# Hybridisation and level of a strained Ge dangling bond

## System and result

Model: a Ge atom at the GeO₂ interface with three Ge back bonds and no fourth neighbour. The oxide enters through the bond angles it imposes.

Conventions:

- $\theta$ is the angle between any two back bonds. All three angles are equal, so the atom has a threefold axis $z$, with $+z$ on the side of the missing neighbour.
- $\mathbf n_i$ ($i=1,2,3$) are unit vectors from the atom to its neighbours. Each makes an angle $\alpha$ with $-z$, where $0<\alpha\le\pi/2$.
- The atomic basis $|s\rangle,|p_x\rangle,|p_y\rangle,|p_z\rangle$ is real and orthonormal. The on-site Hamiltonian $H_0$ is diagonal in it, with energies $E_s$ and $E_p$ (three times), and $\Delta=E_p-E_s>0$.
- $|p_{\mathbf n}\rangle=n_x|p_x\rangle+n_y|p_y\rangle+n_z|p_z\rangle$, so $\langle p_{\mathbf n}|p_{\mathbf m}\rangle=\mathbf n\cdot\mathbf m$.
- $S$ is the s fraction of the dangling orbital, and $E_d$ is its one-electron energy.

Result, for $\pi/2\le\theta\le2\pi/3$:

$$S=\frac{1+2\cos\theta}{1-\cos\theta},\qquad E_d=E_p-S\,(E_p-E_s).$$

**Geometry used below.** With azimuths $\varphi_i=0,\,2\pi/3,\,4\pi/3$,

$$\mathbf n_i=(\sin\alpha\cos\varphi_i,\ \sin\alpha\sin\varphi_i,\ -\cos\alpha).$$

For $i\ne j$ this gives

$$\cos\theta=\cos^2\alpha-\tfrac12\sin^2\alpha
\quad\Rightarrow\quad \cos^2\alpha=\frac{1+2\cos\theta}{3}.$$

## Route 1: orthogonal hybrids and a sum rule

**Step 1: back-bond hybrids.** Let each hybrid point along its bond, with the same s fraction $a$:

$$|h_i\rangle=\sqrt a\,|s\rangle+\sqrt{1-a}\,|p_{\mathbf n_i}\rangle .$$

**Step 2: orthogonality.** For $i\ne j$,

$$0=\langle h_i|h_j\rangle=a+(1-a)\cos\theta
\quad\Rightarrow\quad a=\frac{-\cos\theta}{1-\cos\theta}.$$

The condition $a\ge0$ requires $\cos\theta\le0$, which sets the lower end of the angular range. The upper end is the planar atom, $\cos\alpha=0$.

**Step 3: the fourth hybrid.** Four orthonormal orbitals span the atomic space, so one normalised orbital $|h_d\rangle$ remains, up to a sign. The s orbital is normalised, hence

$$1=\langle s|s\rangle=\sum_{i=1}^3|\langle s|h_i\rangle|^2+|\langle s|h_d\rangle|^2=3a+S.$$

Therefore

$$S=1-3a=1+\frac{3\cos\theta}{1-\cos\theta}=\frac{1+2\cos\theta}{1-\cos\theta}.$$

**Step 4: direction.** Write $|h_d\rangle=\sqrt S\,|s\rangle+\sqrt{1-S}\,|p_{\mathbf m}\rangle$ with $S<1$. Orthogonality to the three $|h_i\rangle$ gives

$$\sqrt{Sa}+\sqrt{(1-S)(1-a)}\;\mathbf m\cdot\mathbf n_i=0 .$$

So $\mathbf m\cdot\mathbf n_i$ has one value for all $i$, and $\mathbf m$ is perpendicular to every difference $\mathbf n_i-\mathbf n_j$. These differences span the $xy$ plane, so $\mathbf m$ lies along the axis. The products $\mathbf m\cdot\mathbf n_i$ are not positive, which permits $\mathbf m=+\hat{\mathbf z}$. At $S=1$ there is no p part and no direction to fix.

**Step 5: energy.** $H_0$ has no element between s and p, so

$$E_d=\langle h_d|H_0|h_d\rangle=S E_s+(1-S)E_p=E_p-S(E_p-E_s).$$

## Route 2: the level that strong bonds leave behind

Here no hybrid is postulated on the atom. The level comes from a secular equation, and the s fraction comes from its derivative.

**Step 1: Hamiltonian.** Each neighbour presents one orbital $|g_i\rangle$ of energy $E_g$. The $|g_i\rangle$ are orthonormal, orthogonal to the atomic basis, and uncoupled from one another. Each couples to s with strength $V_s$ and to the p orbital along its bond with strength $V_p$:

$$\langle s|H|g_i\rangle=V_s,\qquad \langle p_{\mathbf m}|H|g_i\rangle=V_p\,\mathbf m\cdot\mathbf n_i .$$

Let $V_p\neq0$ and $\rho=V_s/V_p$.

**Step 2: symmetry blocks.** Form

$$|g_0\rangle=\frac1{\sqrt3}\sum_i|g_i\rangle,\quad
|g_x\rangle=\sqrt{\tfrac23}\sum_i\cos\varphi_i\,|g_i\rangle,\quad
|g_y\rangle=\sqrt{\tfrac23}\sum_i\sin\varphi_i\,|g_i\rangle .$$

Since $\sum_i\cos\varphi_i=\sum_i\sin\varphi_i=\sum_i\sin\varphi_i\cos\varphi_i=0$ and $\sum_i\cos^2\varphi_i=\sum_i\sin^2\varphi_i=3/2$, the seven-orbital problem separates:

- $p_x$ couples to $g_x$, and $p_y$ to $g_y$, each with $W_E=\sqrt{3/2}\,V_p\sin\alpha$.
- $s$ and $p_z$ couple to $g_0$ with $\sqrt3V_s$ and $-\sqrt3V_p\cos\alpha$.

The doublet blocks obey $(E_p-E)(E_g-E)=W_E^2$. As $|W_E|\to\infty$, neither root stays finite. A finite level must therefore come from the axial block.

**Step 3: axial block.** Define

$$W_A^2=3V_s^2+3V_p^2\cos^2\alpha,\quad
\beta_s=\frac{\sqrt3V_s}{W_A},\quad
\beta_z=\frac{-\sqrt3V_p\cos\alpha}{W_A},\quad \beta_s^2+\beta_z^2=1 .$$

The secular determinant is

$$\begin{vmatrix}E_s-E&0&W_A\beta_s\\0&E_p-E&W_A\beta_z\\W_A\beta_s&W_A\beta_z&E_g-E\end{vmatrix}=0 .$$

Expanding it and dividing by $W_A^2$ gives

$$\beta_s^2(E_p-E)+\beta_z^2(E_s-E)=\frac{(E_s-E)(E_p-E)(E_g-E)}{W_A^2}.$$

**Step 4: strong-bond limit.** Let $V_s$ and $V_p$ grow at fixed $\rho$. For finite $E$ the right side vanishes, leaving

$$E_d=\beta_s^2E_p+\beta_z^2E_s=E_p-\beta_z^2(E_p-E_s).$$

**Step 5: s fraction.** By the Hellmann–Feynman theorem, the s weight of a normalised, non-degenerate eigenstate is $\partial E/\partial E_s$ with all other matrix elements fixed. The left side in Step 3 equals $E_d-E$, which has slope $-1$ in $E$. The finite root is therefore simple and analytic in $1/W_A^2$ and in the on-site energies, so limit and derivative commute:

$$S=\frac{\partial E_d}{\partial E_s}=\beta_z^2=\frac{\cos^2\alpha}{\rho^2+\cos^2\alpha}.$$

The weight on $g_0$ is $\partial E_d/\partial E_g=0$: in this limit the state lies wholly on the threefold atom.

**Step 6: independent bonds.** Require the axial and doublet combinations to have one common coupling, $W_A^2=W_E^2=W^2$. The three bonds are then equivalent and independent channels. This gives

$$\rho^2=\tfrac12\sin^2\alpha-\cos^2\alpha=-\cos\theta .$$

Insert this and $\cos^2\alpha=(1+2\cos\theta)/3$:

$$S=\frac{(1+2\cos\theta)/3}{(1+2\cos\theta)/3-\cos\theta}=\frac{1+2\cos\theta}{1-\cos\theta}.$$

With Step 4, the result follows.

**First correction.** Put $E=E_d$ on the right side of Step 3, with $E_s-E_d=-(1-S)\Delta$ and $E_p-E_d=S\Delta$. To first order in $1/W^2$,

$$E-E_d=\frac{S(1-S)\,\Delta^2\,(E_g-E_d)}{W^2}.$$

The level moves towards $E_g$ for $0<S<1$.

## What each route assumes

**Both routes:** one s and three degenerate p orbitals on the atom, an orthonormal basis, equal bond angles, and one-electron energies without spin–orbit coupling.

**Route 1:**

- The back-bond hybrids point along the bonds and are mutually orthogonal at every $\theta$.
- The dangling level is the expectation value of $H_0$ in the remaining hybrid. Coupling of this hybrid to the back bonds is left out.

**Route 2:**

- Each neighbour couples through one orbital, with axial symmetry about the bond.
- The couplings are large compared with the differences between on-site energies.
- The ratio $\rho$ follows the angle as $\rho^2=-\cos\theta$. Since $a/(1-a)=-\cos\theta$, this is Route 1's orthogonality condition expressed through couplings.

**What the last premise does.** Suppose $\rho^2$ is instead held at its tetrahedral value, $1/3$. Step 5 then gives

$$S_{\rm fix}=\frac{1+2\cos\theta}{2+2\cos\theta}.$$

Both forms give $S=1/4$ at $\cos\theta=-1/3$, but their slopes there differ:

$$\frac{dS}{d\cos\theta}=\frac{3}{(1-\cos\theta)^2}=\frac{27}{16},\qquad
\frac{dS_{\rm fix}}{d\cos\theta}=\frac{2}{(2+2\cos\theta)^2}=\frac98 .$$

Fixed coupling ratios reduce the linear response of the level to strain to 2/3 of the value for angle-following hybrids.

## Numbers for the model atom

Assumed orbital energies are $E_s=$ −14 eV and $E_p=$ −6 eV, on a common zero. The levels below belong to this model.

| $\theta$ (°) | $S$ | $E_d$ (eV) | shift from tetrahedral (eV) |
|---|---|---|---|
| 100 | 0.556 | −10.4 | −2.45 |
| 105 | 0.383 | −9.07 | −1.07 |
| 109.5 | 0.250 | −8 | 0 |
| 115 | 0.109 | −6.87 | 1.13 |

Opening the angles flattens the atom, removes s character and raises the level. The slope is

$$\frac{dE_d}{d\theta}=\frac{3\Delta\sin\theta}{(1-\cos\theta)^2},$$

which at the tetrahedral angle equals $9\sqrt2\,\Delta/8$ per radian, or 0.222 eV per degree.

**Gap as a yardstick.** The compiled band gap of Ge is 0.66 eV at 300 K (Wing 2021). To raise $E_d$ by this energy from its tetrahedral value, the s fraction must fall to $1/4-E_{\rm gap}/\Delta=$ 0.168. Inverting the result,

$$\cos\theta=\frac{S-1}{S+2},$$

gives $\theta=$ 112.6°, an opening of 3.1°. This compares energy differences. Placing $E_d$ within the gap also requires the band edges on the same energy zero.

**Finite bond strength.** Take an assumed common coupling $W=$ 4 eV, and place the partner orbital at the assumed energy $E_g=(E_s+3E_p)/4=$ −8 eV. At $\theta=$ 115° the full equation of Step 3 gives −7.26 eV, against −6.87 eV in the strong-bond limit. The shift of −0.392 eV is towards $E_g$, as the first correction predicts.

**Fixed coupling ratio.** At the same angle, $S_{\rm fix}=$ 0.134 and the strong-bond level is −7.07 eV.

Angle-following hybrids are compared with a fixed coupling ratio, $\rho^2=1/3$, by plotting the strong-bond level against $\theta$ for $E_s=$ −14 eV and $E_p=$ −6 eV. The two curves cross at the tetrahedral angle, where the fixed-ratio curve is the less steep, and meet again at the planar atom. Below the tetrahedral angle the fixed ratio gives the higher level, and between the two meeting points it gives the lower one.

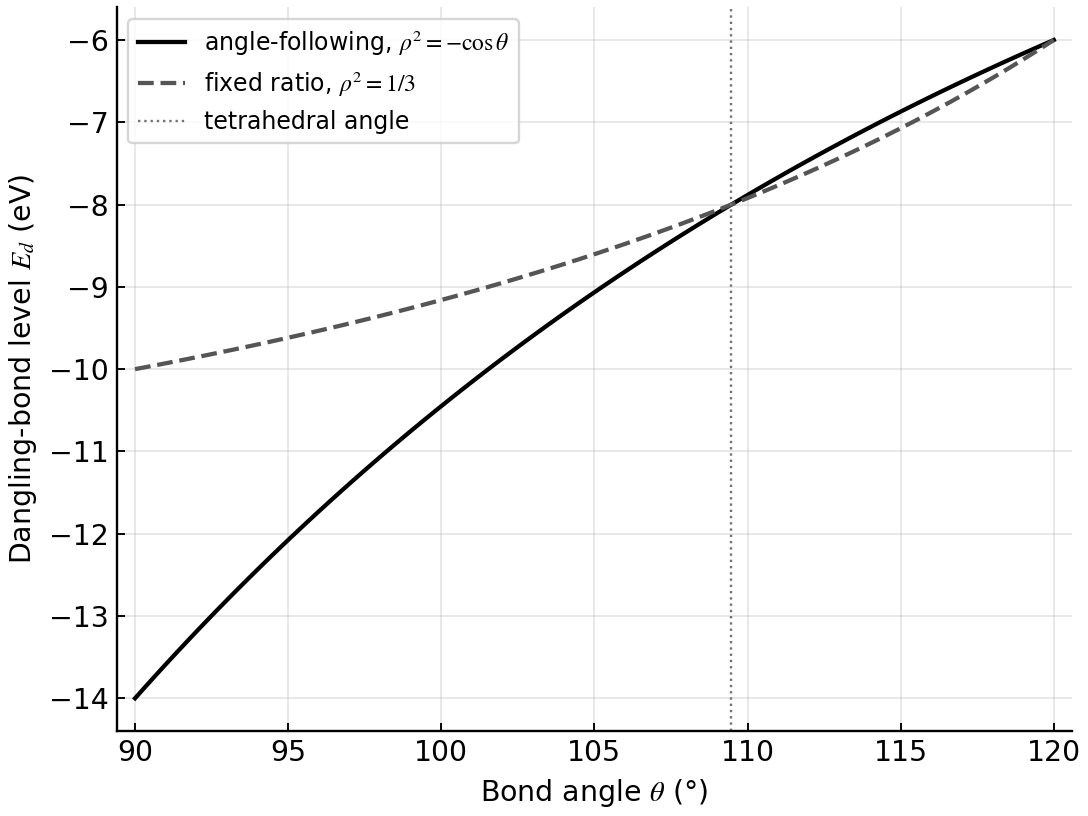

